# Excitation energy from the Gross–Oliveira–Kohn ensemble

## Statement

The first excitation energy of an $N$-electron system equals the Kohn–Sham orbital gap of a two-state ensemble plus the weight derivative of the ensemble exchange–correlation energy at fixed density. As the weight goes to zero, this derivative becomes a constant jump of the exchange–correlation potential, provided that the additive constant of the potential is tied to the ionisation energy.

### Definitions

The Hamiltonian is $\hat H=\hat T+\hat W+\hat V$, with kinetic energy $\hat T$, electron repulsion $\hat W$ and a local, spin-independent potential $v$. The symbol $(v|n)$ means $\int v\,n\,d^3r$ in continuous space and $\sum_i v_i n_i$ on a lattice. All $N$-electron states are taken from one subspace $\mathcal S$ that is invariant under $\hat T$, $\hat W$ and every such potential, for example the spin singlets. The excitation energy refers to this subspace.

Let $\Psi_0$ and $\Psi_1$ be the two lowest eigenstates in $\mathcal S$, with energies $E_0$, $E_1$ and densities $n_0$, $n_1$, and let $\Omega=E_1-E_0$. For a weight $0\le w\le 1/2$ the Gross–Oliveira–Kohn (GOK) ensemble has the energy and density

$$E^w=(1-w)E_0+wE_1,\qquad n^w=(1-w)n_0+wn_1. \tag{1}$$

Two functionals of a density $n$ are defined by constrained search:

$$\begin{aligned}F^w[n]&=\min_{A,B\to n}\left\{(1-w)\langle A|\hat T+\hat W|A\rangle+w\langle B|\hat T+\hat W|B\rangle\right\},\\ T_s^w[n]&=\min_{A,B\to n}\left\{(1-w)\langle A|\hat T|A\rangle+w\langle B|\hat T|B\rangle\right\}.\end{aligned} \tag{2}$$

The search runs over orthonormal pairs $A,B$ in $\mathcal S$ whose densities obey $(1-w)n_A+wn_B=n$. The exchange–correlation energy is the remainder

$$E_{xc}^w[n]=F^w[n]-T_s^w[n]-J[n]. \tag{3}$$

Here $J[n]$ is the Hartree energy, the classical self-repulsion of the density $n$. It is quadratic in $n$ and has no explicit dependence on $w$. Its potential is $v_J[n]=\delta J/\delta n$.

### Premises

- **P1.** $\Psi_0$ and $\Psi_1$ are nondegenerate bound states, and the rest of the spectrum in $\mathcal S$ lies above $E_1$.
- **P2.** For each $w$ there is a local Kohn–Sham potential $v_s^w$ whose noninteracting Hamiltonian satisfies P1 and has the ensemble density $n^w$. Its excited state arises from its ground state by moving one electron from the highest occupied orbital H to the lowest empty orbital L. The orbital gap is written $\Omega_s^w=\varepsilon_L^w-\varepsilon_H^w$.
- **P3.** The minima in (2) exist. For $0<w<1/2$, the quantities $F^{w'}[n^w]$ and $T_s^{w'}[n^w]$ are defined for $w'$ near $w$ and are differentiable in $w'$ at $w'=w$.
- **P4.** The gap $\Omega_s^w$ is continuous at $w=0$ and $w=1/2$. Weight derivatives at these two points mean limits from inside the interval.

The exchange–correlation potential is defined by

$$v_{xc}^w=v_s^w-v-v_J[n^w]. \tag{4}$$

### Result A: the excitation energy

Under P1–P4, for every $0\le w\le 1/2$,

$$\boxed{\;\Omega=\frac{dE^w}{dw}=\varepsilon_L^w-\varepsilon_H^w+D^w,\qquad D^w=\left.\frac{\partial E_{xc}^w[n]}{\partial w}\right|_{n=n^w}\;} \tag{5}$$

The density is held fixed during the differentiation and is set equal to $n^w$ afterwards.

### Result B: the jump of the potential

Let $E^+$ be the ground-state energy of $N-1$ electrons in the potential $v$. Fix the additive constant of $v_s^w$ by the convention

$$\varepsilon_H^0=E_0-E^+\quad(w=0),\qquad \varepsilon_L^w=E_1-E^+\quad(w>0). \tag{6}$$

In words, the highest orbital present in the ensemble lies at minus the ionisation energy of the highest state present in it. One further premise is needed.

- **P5.** With the convention (6) there is a constant $C$ such that, as $w\to0^+$, the difference $v_s^w-v_s^0$ tends to $C$ at each fixed point, and $\varepsilon_H^w-\varepsilon_H^0$ and $\varepsilon_L^w-\varepsilon_L^0$ both tend to $C$.

Then, at each fixed point,

$$\boxed{\;\lim_{w\to0^+}v_{xc}^w-v_{xc}^0=C=\lim_{w\to0^+}D^w=\Omega-\left(\varepsilon_L^0-\varepsilon_H^0\right)\;} \tag{7}$$

## Proof

### Step 1. The ensemble variational principle

By P1, every state in $\mathcal S$ orthogonal to $\Psi_0$ has an energy of at least $E_1$. The spectral decomposition therefore gives the operator inequality

$$\hat H\ \ge\ E_1-\Omega\,|\Psi_0\rangle\langle\Psi_0|.$$

Take an orthonormal pair $A,B$ and write $H_A=\langle A|\hat H|A\rangle$ and $H_B=\langle B|\hat H|B\rangle$. Bessel's inequality states that $|\langle\Psi_0|A\rangle|^2+|\langle\Psi_0|B\rangle|^2\le1$. Hence

$$H_A\ge E_1-\Omega=E_0,\qquad H_A+H_B\ge 2E_1-\Omega=E_0+E_1.$$

The weighted energy can be regrouped as

$$(1-w)H_A+wH_B=(1-2w)H_A+w\,(H_A+H_B).$$

For $0\le w\le1/2$ neither coefficient on the right is negative, so both bounds can be inserted:

$$(1-w)H_A+wH_B\ \ge\ (1-2w)E_0+w(E_0+E_1)=E^w. \tag{8}$$

This is the GOK variational principle. Equality holds for $A=\Psi_0$, $B=\Psi_1$. The upper limit on $w$ is necessary: the exchanged pair $A=\Psi_1$, $B=\Psi_0$ has the weighted energy $E^w+(1-2w)\Omega$, which lies below $E^w$ when $w>1/2$.

### Step 2. A variational principle for the density

For a pair with ensemble density $n$, the weighted expectation value of $\hat V$ is $(v|n)$. The pair that attains the minimum $F^w[n]$ thus has the weighted energy $F^w[n]+(v|n)$, and by (8) this is at least $E^w$.

For $n=n^w$ the pair $\Psi_0,\Psi_1$ takes part in the search, so $F^w[n^w]+(v|n^w)$ is also at most $E^w$. Together,

$$F^w[n]+(v|n)\ \ge\ E^w,\qquad F^w[n^w]+(v|n^w)=E^w. \tag{9}$$

Steps 1 and 2 use no property of $\hat W$. They hold equally for the noninteracting system of P2, with $T_s^w$ in place of $F^w$ and the Kohn–Sham potential in place of $v$.

### Step 3. The weight derivative of the interacting functional

The energies $E_0$ and $E_1$ belong to $\hat H$, which does not contain $w$. Equation (1) is therefore linear in the weight, and $dE^w/dw=\Omega$.

Choose a weight $0<w<1/2$, freeze the density at $n^w$, and let a second weight $w'$ vary in

$$g(w')=F^{w'}[n^w]+(v|n^w)-E^{w'}.$$

The inequality in (9), applied at the weight $w'$, gives $g(w')\ge0$. The equality in (9) gives $g(w)=0$. So $g$ has an interior minimum at $w'=w$. It is differentiable there by P3, and its derivative must vanish. Since $(v|n^w)$ does not depend on $w'$,

$$\left.\frac{\partial F^w[n]}{\partial w}\right|_{n=n^w}=\frac{dE^w}{dw}=\Omega. \tag{10}$$

### Step 4. The weight derivative of the kinetic functional

Keep the same $w$, and freeze the potential $v_s^w$ as well as the density. Let $\mathcal E_0$ and $\mathcal E_1$ be the two lowest noninteracting levels in this potential. Each is a sum of occupied orbital energies. By P2 the two sums differ in one term, so

$$\mathcal E_1-\mathcal E_0=\varepsilon_L^w-\varepsilon_H^w=\Omega_s^w.$$

An ensemble of weight $w'$ in the frozen potential has the energy $\mathcal E_0+w'\Omega_s^w$. The noninteracting form of (9) then shows that

$$g_s(w')=T_s^{w'}[n^w]+(v_s^w|n^w)-\mathcal E_0-w'\Omega_s^w$$

is non-negative. It vanishes at $w'=w$, because at that weight the noninteracting ensemble has the density $n^w$. Its derivative at this minimum is zero, which gives

$$\left.\frac{\partial T_s^w[n]}{\partial w}\right|_{n=n^w}=\varepsilon_L^w-\varepsilon_H^w. \tag{11}$$

### Step 5. Result A

Differentiate (3) with respect to $w$ at fixed $n$. The Hartree energy contributes nothing. Setting $n=n^w$ and inserting (10) and (11) yields

$$D^w=\Omega-\left(\varepsilon_L^w-\varepsilon_H^w\right)$$

for $0<w<1/2$. By P4 the right side has limits at both ends of the interval, equal to its values there. This proves (5).

Because $\Omega$ does not depend on $w$, any change of the orbital gap with the weight is cancelled by an opposite change of $D^w$. The gap taken alone as the excitation energy is in error by $-D^w$.

### Step 6. Result B

Adding a constant to $v_s^w$ leaves the orbitals, the density and the gap unchanged, while it shifts $v_{xc}^w$ by that constant. Result A is therefore independent of the constant. A comparison of potentials at different weights needs a rule for it, and (6) is that rule.

Subtracting the first equation of (6) from the second eliminates $E^+$:

$$\varepsilon_L^w-\varepsilon_H^0=\Omega\qquad(w>0).$$

Insert this expression for $\Omega$ into (5). The energy $\varepsilon_L^w$ cancels, and

$$D^w=\varepsilon_H^w-\varepsilon_H^0\qquad(w>0). \tag{12}$$

By P5 the right side tends to $C$, so $D^w\to C$. By (5) and P4 the same limit equals $\Omega-\Omega_s^0$.

It remains to identify $C$ with the jump of the potential. The Hartree potential is linear in the density, and $n^w-n^0=w(n_1-n_0)$. Definition (4) thus gives

$$v_{xc}^w-v_{xc}^0=\left(v_s^w-v_s^0\right)-w\,v_J[n_1-n_0].$$

As $w\to0^+$ the last term vanishes and the bracket tends to $C$. This proves (7).

### Step 7. The convention in continuous space

For a finite system in three dimensions, (6) follows from requiring that $v$ and each $v_s^w$ vanish at infinity. Suppose that $E_1<E^+$, that the orbitals H and L are bound, and that both $\Psi_0$ and $\Psi_1$ have a nonzero amplitude (Dyson orbital) for removal of an electron into the ground state of the ion.

Under these conditions the asymptotic decay laws for bound states apply. In atomic units, and for spherical averages at distance $r$, they read

$$\lim_{r\to\infty}\frac{\ln n_k}{r}=-2\sqrt{2(E^+-E_k)},\qquad \lim_{r\to\infty}\frac{\ln|\varphi|^2}{r}=-2\sqrt{-2\varepsilon},$$

where $k=0,1$ and $\varphi$ is an orbital of energy $\varepsilon$.

A sum of positive terms has the decay rate of its most slowly decaying term. At $w=0$ the interacting density decays as $n_0$ and the Kohn–Sham density as $|\varphi_H|^2$. For any $w>0$ they decay as $n_1$ and $|\varphi_L|^2$. The two densities are equal by P2, and equating their decay rates in each case gives (6).

Consequently $v_{xc}^w-v_{xc}^0$ vanishes at infinity for each $w>0$, yet tends to $C$ at each fixed point as $w\to0^+$. If $C\ne0$, the limits $r\to\infty$ and $w\to0^+$ do not commute. A finite lattice has no asymptotic region, and there (6) is adopted as a convention.

## The asymmetric Hubbard dimer

### Interacting states

Two electrons occupy sites $a$ and $b$, with hopping $t>0$, on-site repulsion $U$ and site potentials $v_a=-\Delta v/2$ and $v_b=+\Delta v/2$:

$$\hat H=-t\sum_\sigma\left(c_{a\sigma}^\dagger c_{b\sigma}+c_{b\sigma}^\dagger c_{a\sigma}\right)+U\sum_{i=a,b}\hat n_{i\uparrow}\hat n_{i\downarrow}-\Delta v\,\hat X,\qquad \hat X=\frac{\hat n_a-\hat n_b}{2}.$$

The density is specified by one number $x=\langle\hat X\rangle$, with $n_a=1+x$ and $n_b=1-x$. Then $(v|n)=-\Delta v\,x$. The Hartree energy is taken as $J=\tfrac U2(n_a^2+n_b^2)=U(1+x^2)$, so that $v_{J,i}=Un_i$.

Let $\mathcal S$ be the singlet space. Its basis consists of the state with both electrons on $a$, the singlet with one electron on each site, and the state with both on $b$. With phases that make the hopping elements negative,

$$\hat H=\begin{pmatrix}U-\Delta v&-\sqrt2\,t&0\\-\sqrt2\,t&0&-\sqrt2\,t\\0&-\sqrt2\,t&U+\Delta v\end{pmatrix},\qquad \hat X=\begin{pmatrix}1&0&0\\0&0&0\\0&0&-1\end{pmatrix}.$$

A symmetric tridiagonal matrix with nonzero off-diagonal elements has distinct eigenvalues, so P1 holds. The characteristic equation is

$$E\left[(E-U)^2-\Delta v^2\right]-4t^2(E-U)=0. \tag{13}$$

Put $E=\tfrac23(U+\rho\cos\theta)$ with $\rho=\sqrt{U^2+3\Delta v^2+12t^2}$. The cubic becomes $\rho^3\cos3\theta=U(9\Delta v^2-U^2-18t^2)$. With the solution $\theta$ that lies between $0$ and $\pi/3$, the levels in ascending order are

$$E_k=\frac23\left[U+\rho\cos\left(\theta+\frac{2\pi(k+1)}{3}\right)\right],\qquad k=0,1,2. \tag{14}$$

The Hellmann–Feynman theorem gives $x_k=-\partial E_k/\partial\Delta v$. Implicit differentiation of (13) turns this into

$$x_k=\frac{-2\,\Delta v\,E_k}{3E_k^2-4UE_k+U^2-\Delta v^2-4t^2},\qquad x^w=(1-w)x_0+wx_1. \tag{15}$$

### The interacting functional

Second-order perturbation theory in the bias, with $X_{jk}=\langle\Psi_j|\hat X|\Psi_k\rangle$, gives

$$\frac{\partial x^w}{\partial\Delta v}=\frac{2(1-2w)|X_{01}|^2}{E_1-E_0}+\frac{2(1-w)|X_{02}|^2}{E_2-E_0}+\frac{2w|X_{12}|^2}{E_2-E_1}.$$

No term is negative. A vanishing sum would make $\Psi_0$ (for $w<1/2$) or $\Psi_2$ (for $w=1/2$) an eigenvector of $\hat X$, that is, a basis state. No basis state is an eigenvector of $\hat H$ when $t>0$, so the derivative is positive.

As $\Delta v\to\pm\infty$, the ground state tends to a doubly occupied site and the first excited state to the singlet with one electron on each site. Hence $x^w\to\pm(1-w)$, and $|x^w|<1-w$ at every finite bias.

For each $x$ with $|x|<1-w$ there is thus one auxiliary bias $d$ that produces it. The equality in (9) then gives

$$F^w(x)=E^w(d)+d\,x,\qquad\text{where } x^w(d)=x. \tag{16}$$

By the implicit function theorem this expression is smooth in $w$ and $x$, and it continues smoothly a short way beyond both ends of the weight interval.

### The Kohn–Sham system

Write the Kohn–Sham site potentials as $\bar v_s-\Delta v_s/2$ on $a$ and $\bar v_s+\Delta v_s/2$ on $b$. The one-electron problem has the eigenvalues

$$\varepsilon_H=\bar v_s-\tfrac12\Omega_s,\qquad \varepsilon_L=\bar v_s+\tfrac12\Omega_s,\qquad \Omega_s=\sqrt{4t^2+\Delta v_s^2}.$$

The singlet levels are $2\varepsilon_H$, $\varepsilon_H+\varepsilon_L$ and $2\varepsilon_L$. By the Hellmann–Feynman theorem the lowest has $x=\Delta v_s/\Omega_s$ and the second has $x=0$. The ensemble density is therefore $x=(1-w)\Delta v_s/\Omega_s$. Solving for the bias gives

$$\Delta v_s=\frac{2t\,x}{\sqrt{(1-w)^2-x^2}},\qquad \Omega_s=\frac{2t\,(1-w)}{\sqrt{(1-w)^2-x^2}}. \tag{17}$$

At $x=x^w$ both are finite and continuous on $0\le w\le1/2$, since $|x^w|<1-w$. This establishes P2 and P4.

The noninteracting form of (9), in which $\bar v_s$ cancels, gives

$$T_s^w(x)=-(1-w)\Omega_s+\Delta v_s\,x=-2t\sqrt{(1-w)^2-x^2}. \tag{18}$$

Its derivative with respect to $w$ at fixed $x$ is the gap in (17), in agreement with (11). The smoothness of (16) and (18) establishes P3, and (3) becomes

$$E_{xc}^w(x)=F^w(x)+2t\sqrt{(1-w)^2-x^2}-U(1+x^2). \tag{19}$$

### The exchange–correlation potential

The one-electron ground-state energy is $E^+=-\sqrt{t^2+\Delta v^2/4}$. Convention (6) fixes the mean Kohn–Sham potential as

$$\bar v_s^0=E_0-E^++\tfrac12\Omega_s^0,\qquad \bar v_s^w=E_1-E^+-\tfrac12\Omega_s^w\quad(w>0). \tag{20}$$

By (4), the potentials on the two sites are

$$\begin{aligned}v_{xc,a}^w&=\bar v_s^w-\tfrac12\left(\Delta v_s^w-\Delta v\right)-U(1+x^w),\\ v_{xc,b}^w&=\bar v_s^w+\tfrac12\left(\Delta v_s^w-\Delta v\right)-U(1-x^w).\end{aligned} \tag{21}$$

The quantities $x^w$, $\Delta v_s^w$ and $\Omega_s^w$ are continuous at $w=0$, whereas $\bar v_s^w$ jumps by $\Omega-\Omega_s^0$. Both site potentials and both orbital energies jump by this same amount, which establishes P5. With the different convention $\bar v_s^w=0$ at all weights, (21) would be continuous at $w=0$ and (5) would be unchanged.

## Numerical illustration

Take $U/t$ = 5 and an assumed bias $\Delta v/t$ = 4. All values below belong to this model, and all energies are in units of $t$.

Equation (14) gives $E_0$ = -1.1344 and $E_1$ = 1.9117, so the singlet excitation energy is $\Omega$ = 3.0460. Equation (15) gives $x_0$ = 0.2877 and $x_1$ = 0.6867.

The two terms of (5) are evaluated separately. The gap comes from (17) at $x=x^w$. The derivative $D^w$ is a central difference of (19) with a weight step of 0.00001. In this difference $x$ stays fixed at $x^w$, and the auxiliary bias in (16) is solved for anew at each shifted weight. At the two ends the smooth continuation of (16) is used.

| $w$ | $x^w$ | $\Delta v_s^w$ | $\varepsilon_L^w-\varepsilon_H^w$ | $D^w$ | Gap $+\,D^w$ |
|---|---|---|---|---|---|
| 0 | 0.2877 | 0.6007 | 2.0883 | 0.9578 | 3.0460 |
| 1/8 | 0.3375 | 0.8362 | 2.1678 | 0.8783 | 3.0460 |
| 1/4 | 0.3874 | 1.2066 | 2.3358 | 0.7103 | 3.0460 |
| 3/8 | 0.4373 | 1.9587 | 2.7994 | 0.2467 | 3.0460 |
| 1/2 | 0.4872 | 8.6652 | 8.8930 | -5.8469 | 3.0460 |

The last column reproduces $\Omega$ in every row. The gap alone is too small by 31.4 % at $w=0$, and it is 2.92 times the excitation energy at $w=1/2$.

The weight at which $D^w$ changes sign follows from (17), written as

$$\Omega_s^w=\frac{2t}{\sqrt{1-y^2}},\qquad y=\frac{x^w}{1-w}=x_0+\frac{w}{1-w}\,x_1.$$

Since $x_0$ and $x_1$ are positive here, the gap rises monotonically with $w$. It equals $\Omega$ when $y$ reaches $y^*=\sqrt{1-4t^2/\Omega^2}$, that is, at

$$w^*=\frac{y^*-x_0}{y^*-x_0+x_1}.$$

This gives $w^*$ = 0.4046.

The energies $\Omega_s^w$ and $D^w=\Omega-\Omega_s^w$ are plotted against the weight for $U/t$ = 5 and $\Delta v/t$ = 4, together with the central differences of (19) from the table, which fall on the curve for $D^w$. The gap starts below $\Omega$, crosses it at $w^*$ and then rises steeply towards $w=1/2$. The weight derivative falls by the same amount and changes sign at $w^*$, the only weight at which the gap alone gives the excitation energy.

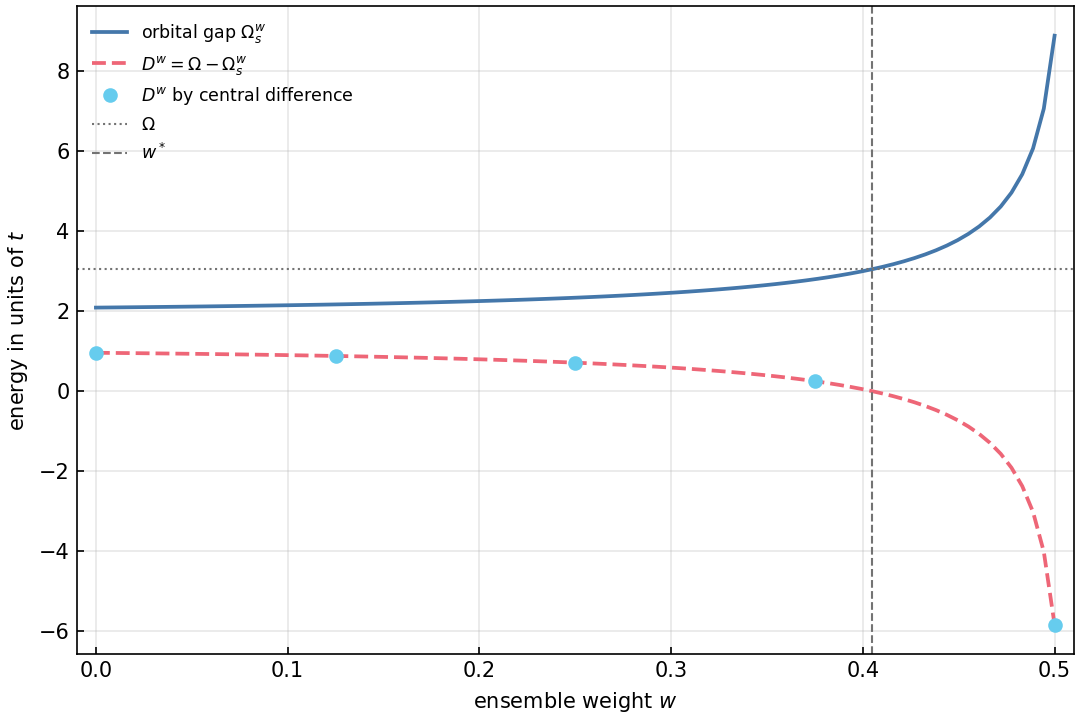

With $E^+$ = -2.2361, equations (20) and (21) give the following potentials near zero weight.

| $w$ | $v_{xc,a}^w$ | $v_{xc,b}^w$ | $v_{xc,a}^w-v_{xc,a}^0$ | $v_{xc,b}^w-v_{xc,b}^0$ |
|---|---|---|---|---|
| 0.01 | -1.6652 | -2.1322 | 0.9276 | 0.9833 |
| 0.001 | -1.6381 | -2.1552 | 0.9548 | 0.9603 |
| $\to0^+$ | -1.6350 | -2.1578 | 0.9578 | 0.9578 |
| 0 | -2.5928 | -3.1155 | 0 | 0 |

In the limit both sites show the same jump, $C$ = 0.9578, equal to the weight derivative $D^0$ in the first table. Added to the ground-state Kohn–Sham gap of 2.0883, it gives the excitation energy $\Omega$ = 3.0460.